# Spin–rotation splitting beyond first order: mixing of $N$

## Premises

- Rigid asymmetric top in one vibronic state, $S=1/2$, no nuclear spin.
- Angular momenta are in units of $\hbar$, energies are frequencies, and $\mathbf J=\mathbf N+\mathbf S$.
- $C_{2v}$ symmetry makes the spin–rotation tensor diagonal in the principal axes $i=a,b,c$:

$$H=\sum_i B_iN_i^2+\sum_i\epsilon_{ii}N_iS_i,\qquad (B_a,B_b,B_c)=(A,B,C).$$

- $A\ge B\ge C$ and $|\epsilon_{ii}|\ll C$.
- A level $N_{K_aK_c}$ with $N\ge1$ has the splitting $\Delta=E(J=N+\tfrac12)-E(J=N-\tfrac12)$.

## Where the assumption enters

**Assumption: matrix elements of the spin–rotation term between different rotational levels are dropped, so $N$ is a good quantum number.**

With unit vectors $\mathbf u_i$ along the axes, that term is $\mathbf U\cdot\mathbf S$, where $\mathbf U=\sum_i\epsilon_{ii}N_i\mathbf u_i$. The assumption confines $\mathbf U$ to one level, where the projection theorem replaces it by $\mathbf N\langle\mathbf U\cdot\mathbf N\rangle/[N(N+1)]$. Since $\mathbf N\cdot\mathbf S=N/2$ or $-(N+1)/2$ for $J=N\pm\frac12$,

$$\Delta^{(1)}=\gamma_{\rm eff}\left(N+\tfrac12\right),\qquad \gamma_{\rm eff}=\frac{\sum_i\epsilon_{ii}\langle N_i^2\rangle}{N(N+1)}.$$

Define $e=(\epsilon_{bb}+\epsilon_{cc})/2$ and $d=\epsilon_{aa}-e$. In the prolate limit $\langle N_a^2\rangle=K^2$ with $K=K_a$, while $\langle N_b^2-N_c^2\rangle$ is $\pm N(N+1)/2$ for $K=1$ and zero otherwise. Hence

$$\gamma_{\rm eff}=e+\frac{dK^2}{N(N+1)}\pm\delta_{K1}\frac{\epsilon_{bb}-\epsilon_{cc}}{4},$$

with the upper sign for $K_c=N-1$.

## First correction: axial case, any $N$

Take $B=C=\bar B$ and $\epsilon_{bb}=\epsilon_{cc}=e$:

$$H=\bar B\,\mathbf N^2+(A-\bar B)N_a^2+e\,\mathbf N\cdot\mathbf S+d\,N_aS_a .$$

$J$ and $N_a$ are conserved, and the last term mixes $N$. Take $N_a=K\ge0$ and put $X=J+\frac12$.

For $X>K$ use the two states with $S_a=\pm\frac12$ and $J_a=K\pm\frac12$. From $\mathbf N^2=J(J+1)+\frac34-2\,\mathbf J\cdot\mathbf S$, with Pauli matrices in this basis and phases that make the off-diagonal element negative,

$$\mathbf N^2=X^2-K\sigma_z-\sqrt{X^2-K^2}\,\sigma_x,\qquad N_aS_a=\tfrac12K\sigma_z .$$

The eigenvalues $X^2\pm X$ of $\mathbf N^2$ belong to $N=X$ and $N=X-1$. In its eigenbasis $N_aS_a$ has diagonal elements $\mp K^2/(2X)$, which reproduce $\Delta^{(1)}$. The dropped element is

$$\left|\langle N=X|N_aS_a|N=X-1\rangle\right|=\frac{K\sqrt{X^2-K^2}}{2X}.\tag{1}$$

The unperturbed gap is $2\bar BX$. In second order the upper state rises, and the lower falls, by $d^2K^2(X^2-K^2)/(8\bar BX^3)$. For $X=K$ there is one state and no shift, as this expression also gives.

The component $J=N+\frac12$ is the lower state of the block $X=N+1$. The component $J=N-\frac12$ is the upper state of the block $X=N$. Both shifts lower $\Delta$:

$$\boxed{\Delta^{(2)}=-\frac{d^2K^2}{8\bar B}\left[\frac{(N+1)^2-K^2}{(N+1)^3}+\frac{N^2-K^2}{N^3}\right]}\tag{2}$$

The first-order mixing amplitude $\theta$ is coupling over gap. Because $K\sqrt{X^2-K^2}\le X^2/2$, it obeys $\theta\le|d|/(8\bar B)$ for all $N$ and $K$.

## First correction: $N=1$, any asymmetry

$H$ is invariant under twofold rotations about the three axes, so it conserves the parities of $K_a$ and $K_c$. Let $(i,j,k)$ be a permutation of the axes.

1. Each $N=1$ level has $N_i^2=0$ and $N_j^2=N_k^2=1$ for one axis $i$. Thus $\Delta_i^{(1)}=\frac34(\epsilon_{jj}+\epsilon_{kk})$.
2. Its $J=\frac12$ component has no partner, because $0_{00}$ has different parities.
3. Its $J=\frac32$ component has one partner: the $N=2$ level with $N_i^2=4$ and $N_j^2=N_k^2=1$, which lies $4B_i$ higher.
4. Equation (1) holds about any axis. With $X=2$ it gives zero for $N_iS_i$ and the magnitude $\sqrt3/4$ for $N_jS_j$ and $N_kS_k$.
5. The three elements sum to zero, since $\mathbf N\cdot\mathbf S$ is diagonal in $N$. The coupling is therefore $|V|=\frac{\sqrt3}{4}|\epsilon_{jj}-\epsilon_{kk}|$.

The second-order shift $-V^2/(4B_i)$ gives

$$\boxed{\Delta_i^{(2)}=-\frac{3(\epsilon_{jj}-\epsilon_{kk})^2}{64B_i}}\tag{3}$$

In the axial case this reduces to (2) with $N=1$.

Including the first-order energies, the gap is $G=4B_i-\epsilon_{ii}-(\epsilon_{jj}+\epsilon_{kk})/2$. Diagonalising the $2\times2$ block then sums all orders:

$$\Delta_i-\Delta_i^{(1)}=\frac G2-\sqrt{\frac{G^2}{4}+V^2}.\tag{4}$$

## Size in a model of NH₂ $\tilde X\,{}^2B_1$

All six parameters are assumed round values, so the results are the model's:

- $A$ = 700 GHz, $B$ = 400 GHz, $C$ = 250 GHz.
- $\epsilon_{aa}$ = −9000 MHz, $\epsilon_{bb}$ = −1400 MHz, $\epsilon_{cc}$ = 10 MHz.

| Level | Axis $i$ | Partner | $\Delta^{(1)}$ (MHz) | Eq. (3) (MHz) | Eq. (4) (MHz) | $\Delta^{(2)}/\Delta^{(1)}$ (%) |
|---|---|---|---|---|---|---|
| $1_{01}$ | $a$ | $2_{21}$ | -1042.5 | −0.1331 | −0.1327 | 0.0128 |
| $1_{11}$ | $b$ | $2_{11}$ | -6742.5 | −9.513 | −9.478 | 0.141 |
| $1_{10}$ | $c$ | $2_{12}$ | -7800.0 | −10.83 | −10.77 | 0.139 |

- The doublets are inverted ($\Delta<0$), so the correction widens them, by at most 0.141 %.
- Equation (3) reproduces the all-order correction (4) to within one percent.
- The axial version of the model, with $\bar B=(B+C)/2$, has $\theta\le$ 0.0032. For $N=K=1$, equation (2) gives −9.95 MHz, between the two $K_a=1$ entries.
- Inverting the first-order formula gives $\epsilon_{aa}=\frac23(\Delta_b+\Delta_c-\Delta_a)$. Applied to the corrected splittings, this is off by $\frac23(\Delta_b^{(2)}+\Delta_c^{(2)}-\Delta_a^{(2)})$ = −13.5 MHz, or 0.15 % of $\epsilon_{aa}$.

How large does the correction become in higher rotational levels? The curves show equation (2) for $K=1$ to $4$ in the axial version of the model, with $\bar B$ = 325 GHz and $d$ = −8305 MHz; the levels lie at integer $N-K$. The correction is always negative, and its magnitude rises from the lowest level $N=K$ to a maximum that grows with $K$, then falls off, approaching $d^2K^2/(4\bar BN)$ at large $N$.

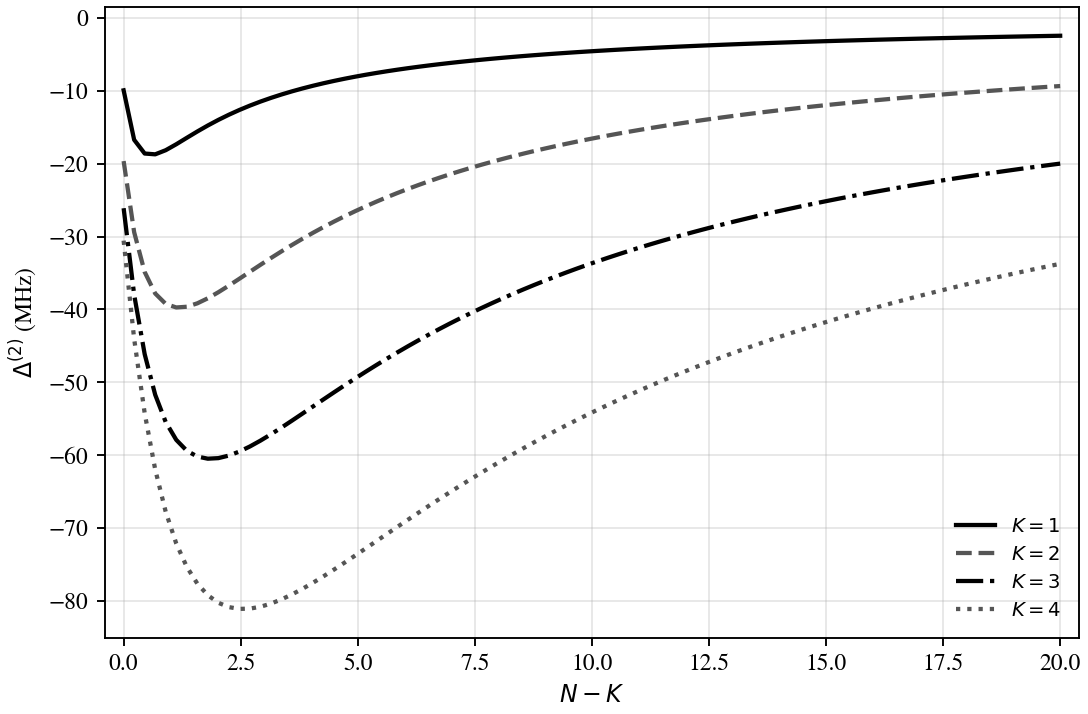

